# Pressure of the HNC functional and the PC and PC+ corrections

A solute makes room for itself by pushing solvent aside, so its solvation free energy contains pressure–volume work. We derive the pressure that the hypernetted-chain (HNC) approximation assigns to this work, first in molecular density functional theory (MDFT) and then in the three-dimensional reference interaction site model (3D-RISM). From it we construct the pressure corrections PC and PC+.

## 1. Premises and the definition of pressure

The solvent is a classical, isotropic, one-component liquid of rigid, neutral molecules. It has temperature $T$, number density $\rho$, ambient pressure $P_0$ and a finite, positive isothermal compressibility $\kappa_T$. The grand-canonical fluctuation theorem links $\kappa_T$ to the variance of the number of molecules $N$:

$$\chi_0\equiv\frac{\langle\delta N^2\rangle}{\langle N\rangle}=\rho k_BT\kappa_T. \tag{1}$$

The solute is neutral, rigid and fixed in space. Its solvation free energy $\Delta G$ is the minimum of a functional $\mathcal F$, the grand potential measured from that of the pure liquid. In the thermodynamic limit this equals the change in Gibbs energy at fixed pressure and $N$.

A hat denotes the Fourier transform $\hat f(\mathbf k)=\int f(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}d^3r$, and $\hat f(0)$ means the limit $k\to0$.

The liquid has grand potential $-P_0$ per unit volume, and empty space has zero. Emptying a large volume $V$ therefore costs $P_0V$ to leading order. We define the pressure of an approximate functional by the same operation:

$$P=\lim_{R\to\infty}\frac{\mathcal F_{\rm empty}}{V},\qquad V=\frac{4\pi R^3}{3}. \tag{2}$$

Here $\mathcal F_{\rm empty}$ is evaluated with zero density inside a hard spherical cavity of radius $R$ and bulk density outside. We assume that letting the surrounding liquid relax changes the free energy and the number of molecules by at most order $R^2$. Then $P$ is also the coefficient of $V$ in the minimised $\Delta G$.

## 2. The pressure in MDFT

### The functional

Let $\mathbf x$ collect a molecule's position and orientation, with the integral over orientations normalised to one. Write the local density as $\rho g(\mathbf x)$, and set $h=g-1$. The HNC approximation expands the solvent–solvent interaction part of the free energy about the bulk liquid and stops at second order:

$$\mathcal F=\rho k_BT\int(g\ln g-h)\,d\mathbf x+\rho\int ug\,d\mathbf x-\frac{k_BT\rho^2}{2}\iint h(\mathbf x)\,c(\mathbf x,\mathbf x')\,h(\mathbf x')\,d\mathbf x\,d\mathbf x'. \tag{3}$$

The first term is the ideal-gas part, and the second is the energy in the solute's potential $u$. The third contains the direct correlation function $c$ of the bulk liquid. No first-order interaction term appears, because the chemical potential cancels it at bulk equilibrium.

### Emptying the sphere

Let $\theta(\mathbf r)$ be one inside the sphere and zero outside, so that $h=-\theta$. Since $g\ln g\to0$ as $g\to0$, the first integrand is one inside and zero outside. The second term vanishes, because $g=0$ inside and $u=0$ outside.

As $h$ does not depend on orientation, the angular integrals replace $c$ by its orientational average $c_{\rm av}(r)$:

$$\mathcal F_{\rm empty}=\rho k_BTV-\frac{k_BT\rho^2}{2}I[c_{\rm av}],\qquad I[K]=\iint\theta(\mathbf r)K(|\mathbf r-\mathbf r'|)\theta(\mathbf r')\,d^3r\,d^3r'. \tag{4}$$

The sphere has the transform $\hat\theta=3Vj_1(kR)/(kR)$, where $j_1(y)=(\sin y-y\cos y)/y^2$. Parseval's theorem and the substitution $y=kR$ give

$$\frac{I[K]}{V}=\frac1V\int\frac{d^3k}{(2\pi)^3}\,\hat\theta^2\hat K=\frac6\pi\int_0^\infty j_1^2(y)\,\hat K(y/R)\,dy\;\longrightarrow\;\hat K(0). \tag{5}$$

The limit $R\to\infty$ follows from dominated convergence and $\int_0^\infty j_1^2\,dy=\pi/6$, provided $\hat K$ is bounded and has a limit at $k=0$. We assume this of $\hat c_{\rm av}$. Equations (2), (4) and (5) then give the MDFT pressure

$$P_{\rm M}=\rho k_BT-\frac{k_BT}{2}\rho^2\hat c_{\rm av}(0). \tag{6}$$

The compressibility theorem for a one-component molecular liquid states that $1-\rho\hat c_{\rm av}(0)=1/\chi_0$. Inserting it and using (1),

$$\boxed{P_{\rm M}=\frac{\rho k_BT}{2}\left(1+\frac1{\chi_0}\right)=\frac12\left(\rho k_BT+\frac1{\kappa_T}\right).} \tag{7}$$

### Why this need not be the ambient pressure

For a uniform $g$ and $u=0$, the functional (3) per unit volume is

$$f(g)=\rho k_BT\left[g\ln g-g+1-\frac12\left(1-\frac1{\chi_0}\right)(g-1)^2\right].$$

At $g=1$ its value and slope vanish and its curvature is $1/\kappa_T$. The pressure $P_{\rm M}=f(0)$ is an extrapolation from that point to zero density. No parameter remains with which to impose $f(0)=P_0$.

How far from $P_0$ does the extrapolation land? The plot shows $f(g)$ and its two parts for the methanol model of Section 5, at $T$ = 300 K with the assumed values $\rho$ = 15 nm⁻³ and $\kappa_T$ = 1.2 GPa⁻¹. As $g\to0$, the ideal-gas part rises to $\rho k_BT$ = 62.1 MPa and the quadratic correlation part to 386 MPa, so $f$ reaches $P_{\rm M}$ = 448 MPa, whereas $P_0$ = 0.1 MPa is indistinguishable from zero on this scale.

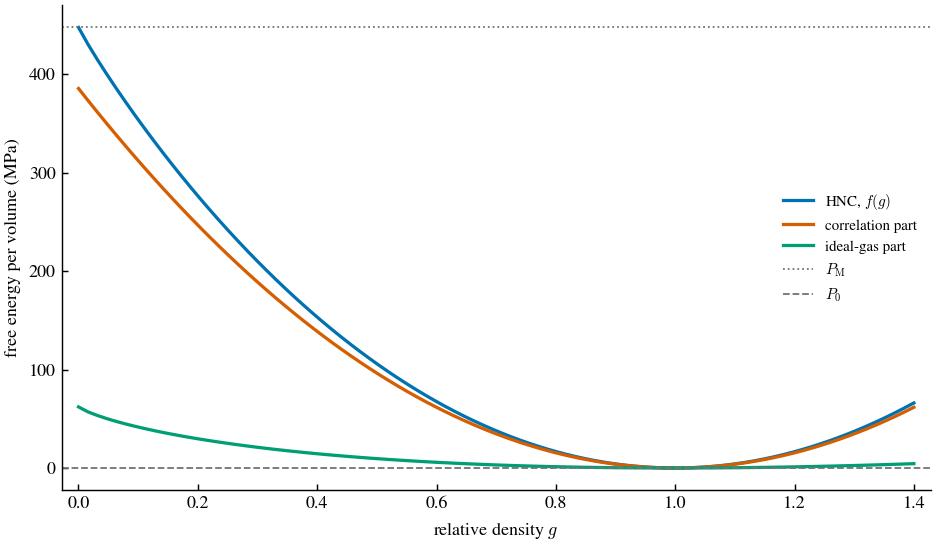

## 3. The pressure in 3D-RISM

### The solvent matrices

Now each molecule consists of $n_s$ sites, labelled $a,b$, at positions $\mathbf r_a$ and mutual distances $d_{ab}$. Its shape enters through the matrix $\omega_{ab}(k)=\sin(kd_{ab})/(kd_{ab})$, with $\omega_{aa}=1$.

Let $\mathsf H$ and $\mathsf c$ be the matrices of the bulk site–site total and direct correlation functions, $\hat h_{ab}$ and $\hat c_{ab}$. The susceptibility is $\chi=\omega+\rho\mathsf H$, and the RISM equation $\mathsf H=\omega\mathsf c\chi$ defines $\mathsf c$. Hence $\chi=\omega+\rho\,\omega\mathsf c\chi$. Multiplying by $\omega^{-1}$ on the left and $\chi^{-1}$ on the right gives

$$\chi^{-1}=\omega^{-1}-\rho\mathsf c. \tag{8}$$

We assume that $\chi(k)$ is continuous and positive definite for $k>0$, and that it tends to the unit matrix $\mathsf 1$ at large $k$.

### The functional

Each site has its own density $\rho g_a(\mathbf r)$, with $h_a=g_a-1$, and feels a solute potential $u_a$. With $*$ for convolution, take

$$\mathcal F=\sum_a\int\left[\rho k_BT(g_a\ln g_a-h_a)+\rho u_ag_a\right]d^3r-\frac{k_BT\rho^2}{2}\sum_{ab}\int h_a\,(C_{ab}*h_b)\,d^3r,\qquad \rho\hat C=\mathsf 1-\chi^{-1}. \tag{9}$$

To identify this functional, set its derivative with respect to $g_a$ to zero:

$$\ln g_a=-\frac{u_a}{k_BT}+\rho\sum_bC_{ab}*h_b.$$

Define the solute–site functions $c_a$ by the 3D-RISM equation $\hat h_a=\sum_b\chi_{ab}\hat c_b$. The last term then equals $h_a-c_a$, so $g_a=\exp(-u_a/k_BT+h_a-c_a)$. This is the HNC closure, which shows that (9) generates 3D-RISM/HNC.

Emptying the sphere means $h_a=-\theta$ for every site. Each site contributes one ideal-gas term:

$$\mathcal F_{\rm empty}=n_s\rho k_BTV-\frac{k_BT\rho^2}{2}I\Big[\sum_{ab}C_{ab}\Big]. \tag{10}$$

To apply (5), we need the sum of all entries of $\chi^{-1}$ as $k\to0$.

### The long-wavelength limit

Every molecule carries one site of each label, so all site numbers fluctuate together. By (1), every entry of $\chi(0)$ equals $\chi_0$, while every entry of $\omega(0)$ equals one. For $n_s>1$ both matrices are singular at $k=0$, so we must invert before taking the limit.

Let $\mathbf e$ be the column of $n_s$ ones, and let $M$ stand for either matrix. We assume the expansion

$$M=M_0\,\mathbf e\mathbf e^{\mathsf T}+k^2M_2+o(k^2),$$

with $M_2$ nonsingular on the subspace orthogonal to $\mathbf e$.

For $\omega$, the entries of $M_2$ are $-d_{ab}^2/6$. Any vector with $\sum_av_a=0$ then gives $\mathbf v^{\mathsf T}M_2\mathbf v=\frac13|\sum_av_a\mathbf r_a|^2$. For three non-collinear sites this is positive unless $\mathbf v=0$, so the condition is met. For $\chi$ it remains a premise.

In an orthonormal basis that starts with $\mathbf e/\sqrt{n_s}$,

$$M=\begin{pmatrix}n_sM_0+O(k^2)&k^2\mathbf b^{\mathsf T}\\k^2\mathbf b&k^2B\end{pmatrix},$$

where $\mathbf b$ and $B^{-1}$ stay finite as $k\to0$. Block inversion gives

$$\sum_{ab}(M^{-1})_{ab}=\mathbf e^{\mathsf T}M^{-1}\mathbf e=\frac{n_s}{n_sM_0+O(k^2)-k^2\mathbf b^{\mathsf T}B^{-1}\mathbf b}\;\longrightarrow\;\frac1{M_0}. \tag{11}$$

The entries of $\chi^{-1}$ thus sum to $1/\chi_0$, and those of $\omega^{-1}$ sum to one. Summing (8) over $a$ and $b$ yields

$$\frac1{\chi_0}=1-\rho\sum_{ab}\hat c_{ab}(0). \tag{12}$$

The sum is taken before the limit. Coulomb terms proportional to $q_aq_b/k^2$ cancel in it, because the site charges $q_a$ add to zero.

### The result

From (9), (11) and (12),

$$\rho\sum_{ab}\hat C_{ab}(0)=n_s-\frac1{\chi_0}=n_s-1+\rho\sum_{ab}\hat c_{ab}(0).$$

The summed kernel is continuous, has this finite limit and vanishes at large $k$, so it is bounded and (5) applies. Dividing (10) by $V$ gives the 3D-RISM pressure

$$\boxed{P_{\rm R}=\frac{n_s+1}{2}\rho k_BT-\frac{k_BT}{2}\rho^2\sum_{ab}\hat c_{ab}(0)=\frac12\left(n_s\rho k_BT+\frac1{\kappa_T}\right).} \tag{13}$$

At equal $\rho$, $T$ and $\kappa_T$, the two theories differ by $P_{\rm R}-P_{\rm M}=(n_s-1)\rho k_BT/2$. Each must therefore be corrected with its own pressure.

## 4. The PC and PC+ corrections

We define a solute's volume as the number of solvent molecules it displaces, divided by $\rho$:

$$\Delta V=-\int h\,d\mathbf x\quad\text{(MDFT)},\qquad \Delta V=-\hat h_a(0)\quad\text{(3D-RISM)}.$$

When the $\hat c_b(0)$ are finite, the 3D-RISM equation gives $\Delta V=-\chi_0\sum_b\hat c_b(0)$, the same for every site. For a large cavity, $\Delta V/V\to1$ by the premise of Section 1.

The functional charges $P\Delta V$ for this volume, where thermodynamics requires $P_0\Delta V$. Exchanging one for the other gives $\Delta G-(P-P_0)\Delta V$. The **PC correction** is this expression with the ambient term dropped:

$$\boxed{\Delta G_{\rm PC}=\Delta G-P\,\Delta V.} \tag{14}$$

Here $P$ is $P_{\rm M}$ or $P_{\rm R}$, and the dropped term is a fraction $P_0/P$ of the correction.

The **PC+ correction** is defined by adding back the work against an ideal gas of molecules at the solvent's density:

$$\boxed{\Delta G_{\rm PC+}=\Delta G-P\,\Delta V+\rho k_BT\,\Delta V.} \tag{15}$$

By (6), PC+ in MDFT removes the correlation part of the pressure and keeps the ideal-gas part.

For a large cavity, $\Delta G_{\rm PC}/V\to0$ and $\Delta G_{\rm PC+}/V\to\rho k_BT$. PC is therefore closer to the thermodynamic limit $P_0$ whenever $P_0<\rho k_BT/2$, and the extra term of PC+ is a definition that this limit does not supply. Since (2) fixes the volume term and leaves surface terms open, applying either formula to a solute of molecular size is a prescription.

## 5. Illustration: a three-site model of methanol

Consider a neutral residue molecule dissolving in a methanol rinse at 300 K and 0.1 MPa. Model the solvent by three non-collinear sites, CH₃, O and H, so that $n_s=3$. Assume the round parameters $\rho$ = 15 nm⁻³ and $\kappa_T$ = 1.2 GPa⁻¹. The results below belong to this model, and by (7) and (13) they require no bond lengths or charges.

The ideal-gas pressure is $\rho k_BT$ = 62.1 MPa, and $1/\kappa_T$ = 833 MPa. Equation (1) gives $\chi_0$ = 0.0746, so that $\rho\hat c_{\rm av}(0)=\rho\sum_{ab}\hat c_{ab}(0)$ = −12.4.

For a solute with a given volume $\Delta V$ = 0.1 nm³, the pressures and the corrections per mole of solute are:

| Quantity | MDFT | 3D-RISM |
|---|---|---|
| Pressure $P$ (MPa) | 448 | 510 |
| $\Delta G_{\rm PC}-\Delta G$ (kJ/mol) | −27.0 | −30.7 |
| $\Delta G_{\rm PC+}-\Delta G$ (kJ/mol) | −23.2 | −27.0 |

The PC+ shift in 3D-RISM equals the PC shift in MDFT, because $P_{\rm R}-\rho k_BT=P_{\rm M}$ for three sites. The ambient work dropped in (14) is 0.0060 kJ/mol, less than a thousandth of either PC shift.

Finally, take a made-up uncorrected 3D-RISM value $\Delta G$ = 25 kJ/mol. Equation (14) gives $\Delta G_{\rm PC}$ = −5.70 kJ/mol. Adding back $\rho k_BT\Delta V$ = 3.74 kJ/mol gives $\Delta G_{\rm PC+}$ = −1.96 kJ/mol. In this example both corrections turn a positive solvation free energy into a negative one.